## Optimal pore radius for a wick working against gravity

A wick that feeds an evaporator above its condenser needs small pores to hold up the liquid and large pores to let it flow. Let $r$ be the pore radius, $K=c\,r^2$ the permeability with a constant $c$, and $2\sigma/r$ the largest capillary pressure. For a fixed wick cross-section $A_w$, the capillary limit of the heat flow is greatest at

$$
r^*=\frac{\sigma}{\rho_l g H},\qquad
Q_{\max}=\frac{c\,A_w h_{fg}\,\sigma^2}{\mu_l L_{\rm eff}\, g H}.
$$

Here $\sigma$ is the surface tension, $\rho_l$ the liquid density, $\mu_l$ the viscosity, $h_{fg}$ the latent heat per unit mass, $H$ the height of the evaporator end above the condenser end, and $L_{\rm eff}$ the effective flow length. The radius $r^*$ is half the largest radius that can hold a column of height $H$. A wick made of equal straight tubes contains the whole result and can be solved in closed form.

### The model: one tube in one cell

The unit of the model is a straight circular tube of radius $r$ and length $L$ in a cell of solid. The tube takes up a fraction $\varphi$ of the cell's cross-section, so the cell has area $\pi r^2/\varphi$. The wick consists of such cells side by side. When $r$ is varied, $\varphi$ and $A_w$ stay fixed, and the number of tubes changes.

The premises are these.

1. Liquid enters at the lower end and evaporates at the upper end, a height $H\le L$ above. The tube is vertical when $L=H$.
2. The flow is steady, laminar and fully developed, with constant density and viscosity and no slip at the wall.
3. The vapour has the uniform pressure $p_v$. The liquid surface at the lower end is flat, so the liquid pressure there is $p_v$.
4. The liquid wets the wall completely, and the meniscus at the upper end is a spherical cap.
5. All heat is carried as latent heat.

### Flow through the tube

Let $s$ run up the tube and $y$ be the distance from its axis. The force per unit volume that drives the liquid upward is

$$
G=-\frac{dp}{ds}-\rho_l g\frac{H}{L}.
$$

In fully developed flow $G$ is uniform, and the axial velocity $u(y)$ obeys

$$
\frac{\mu_l}{y}\frac{d}{dy}\!\left(y\frac{du}{dy}\right)=-G .
$$

The solution that is finite on the axis and vanishes at $y=r$ is

$$
u(y)=\frac{G}{4\mu_l}\,(r^2-y^2).
$$

Integration over the cross-section gives the volume flow of one tube,

$$
\dot V=\int_0^r u\,2\pi y\,dy=\frac{\pi r^4 G}{8\mu_l}.
$$

Division by the cell area $\pi r^2/\varphi$ gives the flow per unit wick area, $\varphi r^2G/(8\mu_l)$. Darcy's law defines the permeability by writing this quantity as $KG/\mu_l$. Hence

$$
K=c\,r^2,\qquad c=\frac{\varphi}{8}.
$$

The fourth power of the single tube has become a second power, because the number of tubes per unit area falls as $1/r^2$.

### The capillary limit

Let $\Delta p_c$ be the amount by which the liquid pressure just below the upper meniscus lies under $p_v$. Integrating $G$ along the tube gives

$$
GL=\Delta p_c-\rho_l gH .
$$

A spherical meniscus with radius of curvature $R_m$ supports $\Delta p_c=2\sigma/R_m$. A cap that spans the tube has $R_m\ge r$, so $\Delta p_c\le 2\sigma/r$. The greatest heat flow is reached when the cap is a hemisphere. Multiplying the volume flow per unit area by $\rho_l h_{fg}A_w$ then gives

$$
Q(r)=\frac{c\,A_w\rho_l h_{fg}}{\mu_l L}\;r^2\left(\frac{2\sigma}{r}-\rho_l gH\right),
\qquad 0<r\le r_{\max}=\frac{2\sigma}{\rho_l gH}.
$$

At $r_{\max}$ the full capillary pressure is spent on holding the column, and the flow is zero.

### The optimum

The product in $Q(r)$ is a quadratic in $r$:

$$
r^2\left(\frac{2\sigma}{r}-\rho_l gH\right)=2\sigma r-\rho_l gH\,r^2 .
$$

Completing the square with $r^*=\sigma/(\rho_l gH)$ gives

$$
Q(r)=Q_{\max}\left[1-\left(\frac{r}{r^*}-1\right)^2\right],\qquad
Q_{\max}=\frac{c\,A_wh_{fg}\,\sigma^2}{\mu_l L\,gH}.
$$

The bracket is largest at $r=r^*=r_{\max}/2$, which proves the result for the tube wick with $L_{\rm eff}=L$. Three consequences follow.

**Equal shares of pressure.** At the optimum the capillary pressure is $2\sigma/r^*=2\rho_l gH$. One half holds the column and the other half drives the flow.

**The density cancels.** The product $\rho_l r^*$ equals $\sigma/(gH)$, and the limit can be written as $Q_{\max}=cA_wh_{fg}\,\sigma\,(\rho_l r^*)/(\mu_l L)$. A denser liquid needs a finer wick but has the same $Q_{\max}$ if its other properties are the same.

**The loss near the optimum is quadratic.** A radius that misses $r^*$ by 20 %, in either direction, lowers the limit by 4.0 %.

### Numbers for a lift of ten centimetres

Take a vertical wick with $H=L=$ 10 cm, $A_w=$ 20 mm² and $g=$ 9.81 m/s². The wick is a model porous metal with an assumed pore fraction $\varphi=$ 0.5. The working liquid is a model liquid with the following assumed properties:

- surface tension $\sigma=$ 0.06 N/m
- density $\rho_l=$ 1000 kg/m³
- viscosity $\mu_l=$ 0.0003 Pa s
- latent heat $h_{fg}=$ 2000 J/g

The results below belong to this model. The geometric constant is $c=$ 0.0625, and

- the largest pore that holds the column has $r_{\max}=$ 122 µm,
- the optimal pore has $r^*=$ 61.2 µm,
- the permeability at the optimum is $K=$ 234 µm²,
- the greatest heat flow is $Q_{\max}=$ 306 W.

The table follows the balance of pressures through the allowed range. The driving pressure is $2\sigma/r-\rho_l gH$.

| $r/r^*$ | $r$ (µm) | $2\sigma/r$ (Pa) | Driving pressure (Pa) | $Q$ (W) |
|---|---|---|---|---|
| 1/2 | 30.6 | 3924 | 2943 | 229 |
| 1 | 61.2 | 1962 | 981.0 | 306 |
| 3/2 | 91.7 | 1308 | 327.0 | 229 |
| 2 | 122 | 981.0 | 0 | 0 |

The first and third rows carry the same heat. The fine wick has three times the driving pressure of the optimal one but a quarter of its permeability. The coarse wick has a third of the driving pressure and nine quarters of the permeability. Both products are three quarters.

Two details of the model can be checked with the same numbers. First, the number of tubes, $N=\varphi A_w/(\pi r^2)$, must be an integer, so at fixed $A_w$ the radius takes discrete values. With $N=$ 851 tubes the radius differs from $r^*$ so little that the relative loss of heat flow is 2.6 × 10⁻⁹. Secondly, the spherical meniscus requires the hydrostatic pressure difference over its depth $r$ to be small compared with $2\sigma/r$. At the optimum the ratio of the two is

$$
\frac{\rho_l g r^{*2}}{2\sigma}=\frac{r^*}{2H},
$$

which is 3.1 × 10⁻⁴ here.

### Comparison with the general statement

The general statement speaks of any wick with $K=c\,r^2$. The tube wick differs from it in the value of $c$ and in the place where liquid enters and leaves. Neither affects $r^*$.

**Why the square is general.** Let $r$ now denote the capillary radius, defined so that $2\sigma/r$ is the largest capillary pressure of the wick. Enlarge every length of the pore space by a factor $\lambda$. In slow (Stokes) flow, inertia is left out and the viscous force is $\mu_l\nabla^2\mathbf u$. Under the same mean driving force, the enlarged pore space has a velocity field of the same shape, multiplied by $\lambda^2$: the two spatial derivatives bring a factor $\lambda^{-2}$, which the factor $\lambda^2$ cancels. Therefore $K$ grows as $\lambda^2$. Meniscus curvatures scale as $1/\lambda$ at fixed contact angle, so $r$ grows as $\lambda$. The ratio $c=K/r^2$ is thus unchanged, and it is a pure number set by the shape of the pore space. The derivation of $r^*$ and $Q_{\max}$ then goes through with this $c$.

**A wick with two radii.** The smallest example with a different shape has tubes of radius $r$ and of radius $\beta r$ with $0<\beta<1$. Each kind takes half of the pore area. The tubes join at the evaporator end in a thin layer of liquid with no flow resistance, so all upper menisci see the same liquid pressure. The wide tubes fail first, and the capillary limit is $2\sigma/r$ with $r$ the larger radius. Adding the flows of both kinds gives

$$
K=\frac{\varphi}{8}\,\frac{r^2+\beta^2r^2}{2},\qquad
c=\frac{\varphi}{8}\,\frac{1+\beta^2}{2}.
$$

The optimal larger radius is still $\sigma/(\rho_l gH)$. For an assumed ratio $\beta=$ 0.5 the greatest heat flow falls to 191 W. The narrow tubes cost permeability and add nothing to the capillary limit.

**Distributed evaporation and condensation.** In a connected porous wick, liquid can enter and leave along the length. Let $\dot m(s)\ge0$ be the upward mass flow and $\dot m_0$ its greatest value, so that $Q=h_{fg}\dot m_0$. Darcy's law gives the viscous pressure drop

$$
\int_0^L\frac{\mu_l\dot m(s)}{\rho_l KA_w}\,ds
=\frac{\mu_l\dot m_0L_{\rm eff}}{\rho_l KA_w},\qquad
L_{\rm eff}=\frac{1}{\dot m_0}\int_0^L\dot m(s)\,ds .
$$

The liquid pressure falls all the way up the wick, so the meniscus at the top end is the most strongly curved one and sets the limit. The balance of pressures is the earlier one with $L_{\rm eff}$ in place of $L$. For uniform condensation over a length $L_c$, an adiabatic length $L_a$ and uniform evaporation over $L_e$, the mass flow rises linearly, stays constant and falls linearly. Its integral gives

$$
L_{\rm eff}=L_a+\tfrac12(L_c+L_e).
$$

With $L_c=$ 3 cm, $L_a=$ 4 cm and $L_e=$ 3 cm, the effective length is 7 cm. The equal-radius value of $c$ then gives a limit of 437 W. The optimal radius is unchanged, since $L_{\rm eff}$ multiplies the whole curve $Q(r)$ by a common factor.

### What is held fixed matters

The optimum belongs to a fixed wick area. For a single tube, with no constraint on area, the heat flow is proportional to

$$
r^4\left(\frac{2\sigma}{r}-\rho_l gH\right)=2\sigma r^3-\rho_l gH\,r^4 .
$$

Its derivative vanishes at $r=3\sigma/(2\rho_l gH)=\tfrac34r_{\max}$. This radius gives the most heat per tube. A wick of fixed area filled with such tubes is the third row of the table and carries three quarters of $Q_{\max}$.

Both cases belong to one rule. If the flow conductance grows as $r^n$ with $n>1$, the heat flow is proportional to $2\sigma r^{n-1}-\rho_l gH\,r^n$. Setting the derivative to zero gives

$$
r=\frac{n-1}{n}\,r_{\max}.
$$

The fixed-area wick has $n=2$, and the single tube has $n=4$.

### The same wick at a smaller tilt

Suppose the vertical wick with radius $r^*=\sigma/(\rho_l gH)$ is tilted so that its upper end lies at height $\eta H$, with $0<\eta\le1$. The flow length stays the same. Inserting $r^*$ into the capillary limit for the new height gives

$$
Q=(2-\eta)\,Q_{\max}.
$$

A wick designed anew for the height $\eta H$ would carry $Q_{\max}/\eta$. The difference of the two factors is

$$
\frac1\eta-(2-\eta)=\frac{(1-\eta)^2}{\eta}\ge0 .
$$

At half the height the original wick carries three halves of $Q_{\max}$, and the redesigned one carries twice $Q_{\max}$. As $\eta\to0$ the original wick approaches $2Q_{\max}$, while the optimal radius of the redesigned wick grows without bound. In this model it is gravity that makes the optimal radius finite.

As the upper end is lowered, the peak of the capillary limit rises and moves to wider pores, so the original radius $r^*$, marked by the vertical line, lies further and further to the left of the peak. The curves show $Q(r)$ with the upper end at heights of 10 cm, 7.5 cm and 5 cm; the flow length of 10 cm, the wick area, the pore fraction and the liquid are those of the numerical example. Each curve reaches zero at the largest pore radius that can hold its column.

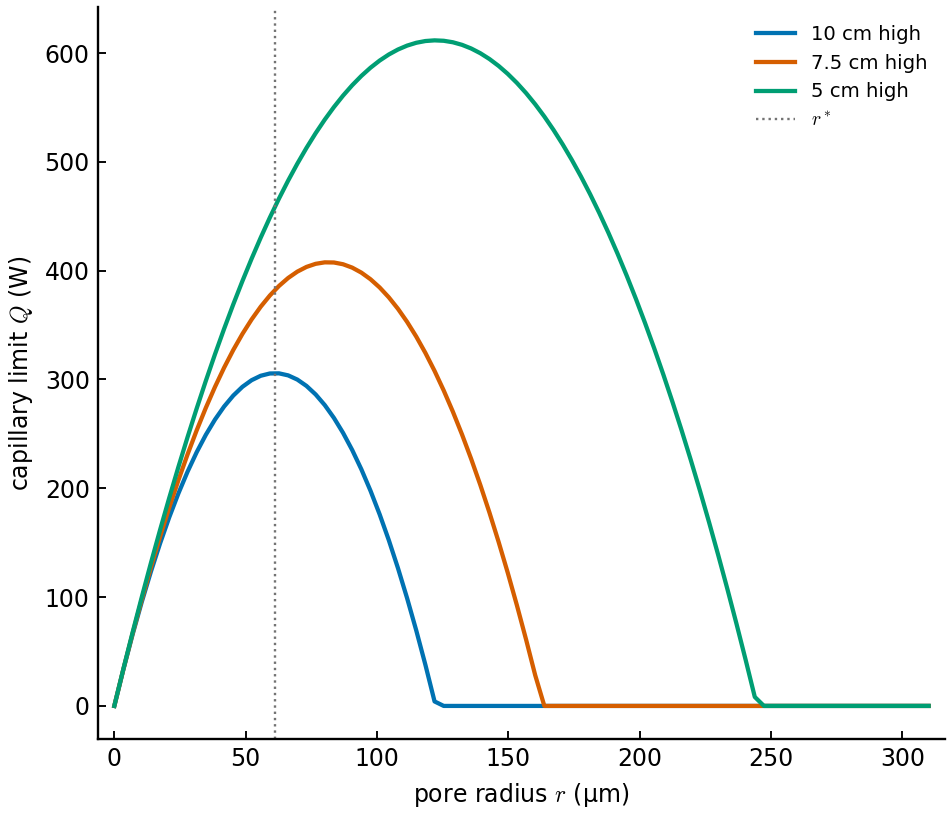

### Problems

**1.** The vertical wick of the numerical example must carry 250 W. Which pore radii are admissible?

*Solution.* The condition $Q(r)\ge Q$ reads $(r/r^*-1)^2\le 1-Q/Q_{\max}$. Hence

$$
r^*\left(1-\sqrt{1-\frac{Q}{Q_{\max}}}\right)\le r\le r^*\left(1+\sqrt{1-\frac{Q}{Q_{\max}}}\right).
$$

The radii lie between 35.0 µm and 87.3 µm.

**2.** A vertical tube wick with the same $A_w$, $\varphi$ and liquid must carry 100 W. What is the greatest height, and which radius reaches it?

*Solution.* With $L=H$ the greatest heat flow is proportional to $1/H^2$. Solving for the height gives

$$
H=\sigma\sqrt{\frac{c\,A_wh_{fg}}{\mu_l g\,Q}} .
$$

The height is 17.5 cm, and the matching radius $\sigma/(\rho_l gH)$ is 35.0 µm.